# A level's energy fixes its localization

A defect in a tight-binding zinc-blende crystal shifts one cation orbital $|\phi\rangle$ by $V$:

$$H=H_0+V|\phi\rangle\langle\phi|.$$

Its gap level $E$ satisfies $1/V=G(E)$, with $G(E)=\langle\phi|(E-H_0)^{-1}|\phi\rangle$ taken from the perfect host.

For the normalized bound state $\psi$, the Hellmann–Feynman theorem gives

$$\frac{dE}{dV}=|\langle\phi|\psi\rangle|^2\equiv w.$$

Differentiating the level condition gives $-1/V^2=G'\,dE/dV$. Putting $1/V=G$ removes $V$:

$$w=\frac{G(E)^2}{-G'(E)}.$$

Once the host's $G$ is known, the level energy $E$, found by spectroscopy, therefore predicts the weight $w$, which hyperfine coupling can probe.

## Test on the blue curve

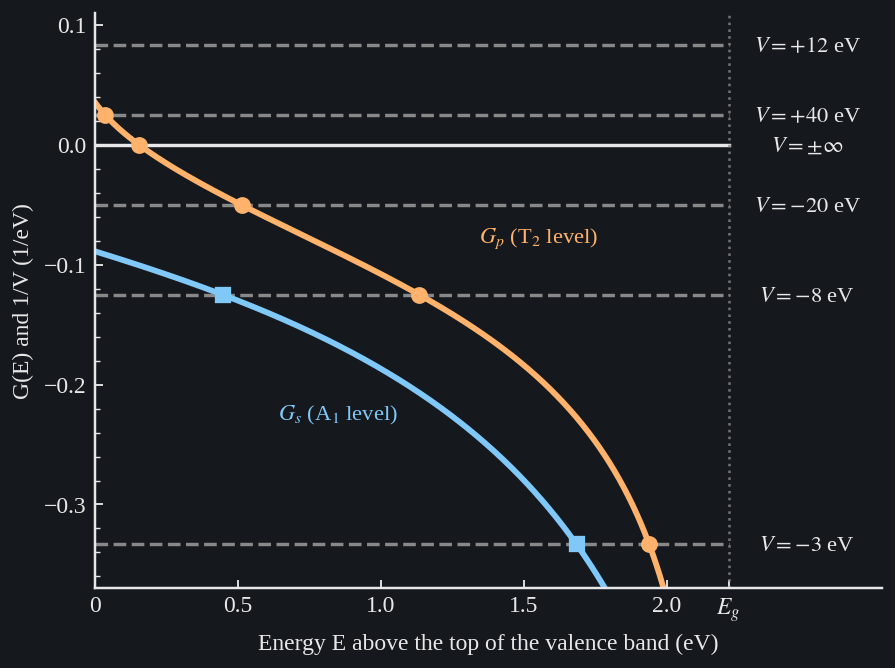

At the two blue squares $G=-0.125$ and $-0.333\ \mathrm{eV^{-1}}$, and the tangents have slopes of about $-0.09$ and $-0.34\ \mathrm{eV^{-2}}$. They give $w\approx0.17$ and $0.33$. Since $w=dE/dV$, these weights must also account for the level's motion from $V=-8$ to $-3$ eV. If $w$ varies roughly linearly between them,

$$\Delta E\approx0.25\times5\ \mathrm{eV}\approx1.25\ \mathrm{eV}.$$

Measure the horizontal distance between the squares: it agrees within reading error.

Now follow the $V=-8$ eV line to the orange circle. $G$ is unchanged, so the slopes alone rank the weights: the steeper crossing belongs to the state less concentrated on its shifted orbital.

Timing: a run of the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs, which can slow a run.
